\section{Lorentzian spectrum of an asymmetric two-level charge fluctuator}

A charge trap near a silicon single-electron transistor (SET) switches the SET current between two levels. The same trap can switch the frequency of a nearby spin qubit. This page derives the noise spectrum of both signals from the two switching rates and the size of the step.

\subsection{Premises and conventions}

\begin{enumerate}
\item The trap has two states, $n=0$ (empty) and $n=1$ (filled).
\item It is a classical Markov process: in a short time $dt$ an empty trap fills with probability $\gamma_1\,dt$, and a filled trap empties with probability $\gamma_2\,dt$, whatever happened before. Both rates are positive and constant in time. Their sum is $\Gamma=\gamma_1+\gamma_2$.
\item The process is stationary: averages do not depend on the moment at which they are taken.
\item The signal follows the trap without delay,
\begin{equation}
x(t)=x_0+D\,n(t).
\label{eq:signal}
\end{equation}
For a qubit, $x$ is the angular frequency and $D$ its shift when the trap fills. For the SET, $x$ is the current $I$ and $D$ is the current step $\Delta I$. The step may have either sign.
\end{enumerate}

With $\delta x=x-\langle x\rangle$, the covariance and the two-sided spectrum are defined by
\begin{equation}
C(\tau)=\langle\delta x(t+\tau)\,\delta x(t)\rangle,
\qquad
S(\omega)=\int_{-\infty}^{\infty}C(\tau)\,e^{i\omega\tau}\,d\tau .
\label{eq:def}
\end{equation}
The inverse transform at $\tau=0$ fixes the normalisation: the variance is $C(0)=\int_{-\infty}^{\infty}S(\omega)\,d\omega/2\pi$.

\subsection{Step 1: occupation of the trap}

Let $P(t)$ be the probability that the trap is filled. At $t+dt$ it is filled if it was filled and stayed so, or if it was empty and filled during $dt$:
\begin{equation}
P(t+dt)=P(t)\,(1-\gamma_2\,dt)+[1-P(t)]\,\gamma_1\,dt .
\end{equation}
Subtracting $P(t)$, dividing by $dt$ and letting $dt\to0$ gives
\begin{equation}
\frac{dP}{dt}=\gamma_1(1-P)-\gamma_2P=\gamma_1-\Gamma P .
\label{eq:master}
\end{equation}
Setting the derivative to zero gives the stationary occupation
\begin{equation}
\bar n=\frac{\gamma_1}{\Gamma},
\qquad
1-\bar n=\frac{\gamma_2}{\Gamma}.
\label{eq:occ}
\end{equation}
Since $\gamma_1=\Gamma\bar n$, equation \eqref{eq:master} reads $d(P-\bar n)/dt=-\Gamma(P-\bar n)$. Its solution is
\begin{equation}
P(t)=\bar n+[P(0)-\bar n]\,e^{-\Gamma t}.
\label{eq:relax}
\end{equation}
Any deviation from the stationary occupation therefore decays at the sum of the two rates.

\subsection{Step 2: covariance}

Take $\tau\ge0$. The product $n(t+\tau)n(t)$ equals 1 if the trap is filled at both times, and is 0 otherwise. Its average is the probability $\bar n$ of finding the trap filled at $t$, times the probability of finding it filled again a time $\tau$ later. The second factor is \eqref{eq:relax} with $P(0)=1$, so
\begin{equation}
\langle n(t+\tau)\,n(t)\rangle
=\bar n\left[\bar n+(1-\bar n)\,e^{-\Gamma\tau}\right].
\end{equation}
Subtracting $\bar n^2$ and multiplying by $D^2$ gives the covariance for $\tau\ge0$. Stationarity allows a shift of the time origin by $\tau$, which shows that $C(-\tau)=C(\tau)$. Hence for either sign of $\tau$
\begin{equation}
C(\tau)=D^2\,\bar n(1-\bar n)\,e^{-\Gamma|\tau|}
=D^2\,\frac{\gamma_1\gamma_2}{\Gamma^2}\,e^{-\Gamma|\tau|}.
\label{eq:cov}
\end{equation}

\subsection{Step 3: spectrum}

Because $C$ is even, the sine part of the transform cancels:
\begin{equation}
S(\omega)=2D^2\,\frac{\gamma_1\gamma_2}{\Gamma^2}
\int_0^\infty e^{-\Gamma\tau}\cos(\omega\tau)\,d\tau .
\end{equation}
The integral is the real part of
\begin{equation}
\int_0^\infty e^{-(\Gamma-i\omega)\tau}\,d\tau
=\frac{1}{\Gamma-i\omega}
=\frac{\Gamma+i\omega}{\Gamma^2+\omega^2},
\end{equation}
which converges because $\Gamma>0$. The result is
\begin{equation}
\boxed{\;S(\omega)=2D^2\,\frac{\gamma_1\gamma_2}{\Gamma^2}\,
\frac{\Gamma}{\Gamma^2+\omega^2}\;}
\label{eq:result}
\end{equation}
This is a Lorentzian centred at zero, with half width $\Gamma$ at half maximum. The sign of $D$ drops out, and so does the choice of which state is called filled, since exchanging $\gamma_1$ and $\gamma_2$ changes nothing.

The normalisation can be checked directly. Since $\int_{-\infty}^{\infty}2\Gamma/(\Gamma^2+\omega^2)\,d\omega=2\pi$, the integral of \eqref{eq:result} over $d\omega/2\pi$ is $D^2\gamma_1\gamma_2/\Gamma^2$. This is $C(0)$ from \eqref{eq:cov}.

\subsection{What the asymmetry does}

\paragraph{At fixed $\Gamma$.} The asymmetry enters through the factor
\begin{equation}
\frac{\gamma_1\gamma_2}{\Gamma^2}=\bar n(1-\bar n)
=\frac14-\left(\bar n-\frac12\right)^2 .
\end{equation}
It scales the whole spectrum and leaves its shape unchanged. It is largest for equal rates, and it tends to zero when the trap is nearly full or nearly empty.

\paragraph{At fixed $\gamma_1$.} Changing $\gamma_2$ alone also changes the width. The zero-frequency value is $S(0)=2D^2\gamma_1\gamma_2/\Gamma^3$, and
\begin{equation}
\frac{\partial}{\partial\gamma_2}\,\frac{\gamma_1\gamma_2}{(\gamma_1+\gamma_2)^3}
=\frac{\gamma_1(\gamma_1-2\gamma_2)}{(\gamma_1+\gamma_2)^4}.
\end{equation}
The derivative is positive for $\gamma_2<\gamma_1/2$ and negative for $\gamma_2>\gamma_1/2$. The noise at zero frequency thus peaks at $\gamma_2=\gamma_1/2$, where the rates are unequal.

\paragraph{Counting switches.} The mean number of switches per unit time, in both directions together, is
\begin{equation}
\nu=(1-\bar n)\gamma_1+\bar n\gamma_2=\frac{2\gamma_1\gamma_2}{\Gamma}.
\label{eq:nu}
\end{equation}
Equation \eqref{eq:result} then becomes
\begin{equation}
S(\omega)=\frac{D^2\,\nu}{\Gamma^2+\omega^2},
\qquad
\omega^2S(\omega)\to D^2\nu\quad(\omega\to\infty).
\label{eq:tail}
\end{equation}
The high-frequency tail is set by the step size and the number of switches per unit time.

\subsection{From a current record to the spectrum}

\paragraph{Rates.} Let $Q(t)$ be the probability that a trap found empty at time zero has not yet filled at time $t$. Premise 2 gives $dQ/dt=-\gamma_1Q$ with $Q(0)=1$, so $Q=e^{-\gamma_1t}$. The dwell times in the empty state have the density $\gamma_1e^{-\gamma_1t}$, and their mean is
\begin{equation}
t_0=\int_0^\infty t\,\gamma_1e^{-\gamma_1t}\,dt=\frac1{\gamma_1}.
\end{equation}
In the same way, the mean dwell time in the filled state is $t_1=1/\gamma_2$.

\paragraph{One-sided spectrum.} A spectrum plotted against positive frequency $f=\omega/2\pi$ and normalised so that its integral over $f$ is the variance contains the contributions of $\omega$ and $-\omega$ together. For the SET current it is
\begin{equation}
S_I^{(1)}(f)=2S(2\pi f)
=\frac{S_I^{(1)}(0)}{1+(f/f_c)^2},
\label{eq:onesided}
\end{equation}
with
\begin{equation}
S_I^{(1)}(0)=\frac{4\,\Delta I^2\,\bar n(1-\bar n)}{\Gamma},
\qquad
f_c=\frac{\Gamma}{2\pi}.
\end{equation}
Half of the variance lies below the corner frequency $f_c$, because $\int_0^1du/(1+u^2)=\pi/4$ is half of $\int_0^\infty du/(1+u^2)=\pi/2$.

\subsection{Numerical illustration}

Consider a model silicon SET whose current record shows one trap. The mean dwell times are $t_0=$ 4 ms in the empty state and $t_1=$ 1 ms in the filled state, and the current step is $\Delta I=$ 20 pA. The formulas above give:

\begin{center}
\begin{tabular}{lll}
Quantity & Formula & Value \\
\hline
Filling rate & $\gamma_1=1/t_0$ & 250 s$^{-1}$ \\
Emptying rate & $\gamma_2=1/t_1$ & 1000 s$^{-1}$ \\
Sum of rates & $\Gamma=\gamma_1+\gamma_2$ & 1250 s$^{-1}$ \\
Mean occupation & $\bar n=\gamma_1/\Gamma$ & 0.200 \\
Switches per unit time & $\nu=2\gamma_1\gamma_2/\Gamma$ & 400 s$^{-1}$ \\
Rms current noise & $|\Delta I|\sqrt{\bar n(1-\bar n)}$ & 8 pA \\
Corner frequency & $f_c=\Gamma/2\pi$ & 199 Hz \\
Plateau & $S_I^{(1)}(0)$ & 0.205 pA$^2$/Hz \\
\end{tabular}
\end{center}

At $f=$ 1 kHz, equation \eqref{eq:onesided} gives 0.00780 pA$^2$/Hz. A symmetric trap with the same $\Gamma$ and $\Delta I$ would have a spectrum larger by the factor $1/[4\bar n(1-\bar n)]=$ 1.56 at every frequency.

Compared with traps that stay filled for 8 ms or 40 ms on average, the trap with $t_1=$ 1 ms has the lowest plateau but the highest tail. The plot shows the one-sided current spectrum \eqref{eq:onesided} of all three, with $t_0=$ 4 ms and $\Delta I=$ 20 pA held fixed. The plateau is highest for $t_1=2t_0$, which is the condition $\gamma_2=\gamma_1/2$, whereas the tail falls steadily as $t_1$ grows and the switches become rarer.

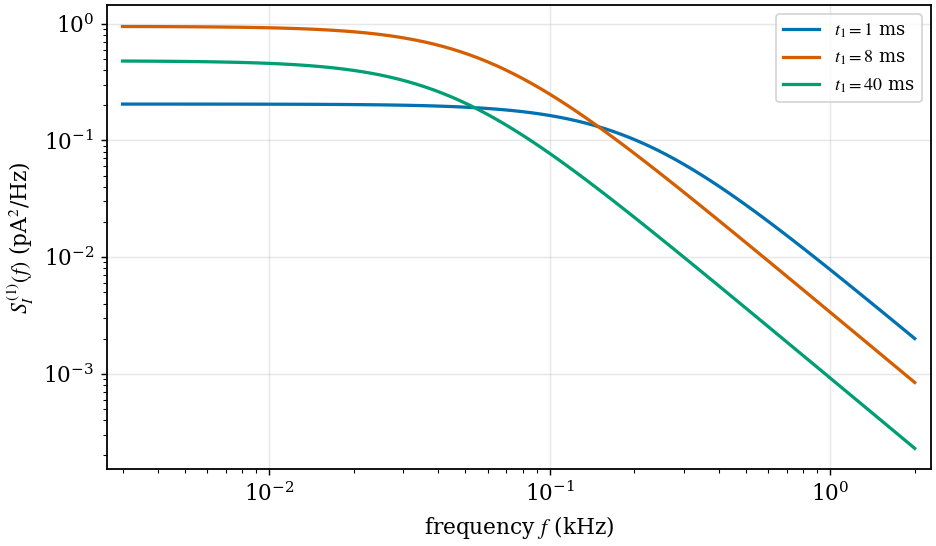

Now let the same trap shift a qubit by an assumed $D/2\pi=$ 10 kHz. The rates carry over from the current record, and the step is replaced by $D$. Equation \eqref{eq:result} gives the two-sided angular-frequency noise $S(0)=$ 1.01 × 10⁶ rad$^2$ s$^{-1}$ at zero frequency, and 3.85 × 10⁴ rad$^2$ s$^{-1}$ at $\omega=2\pi f$ with the same $f$ as above.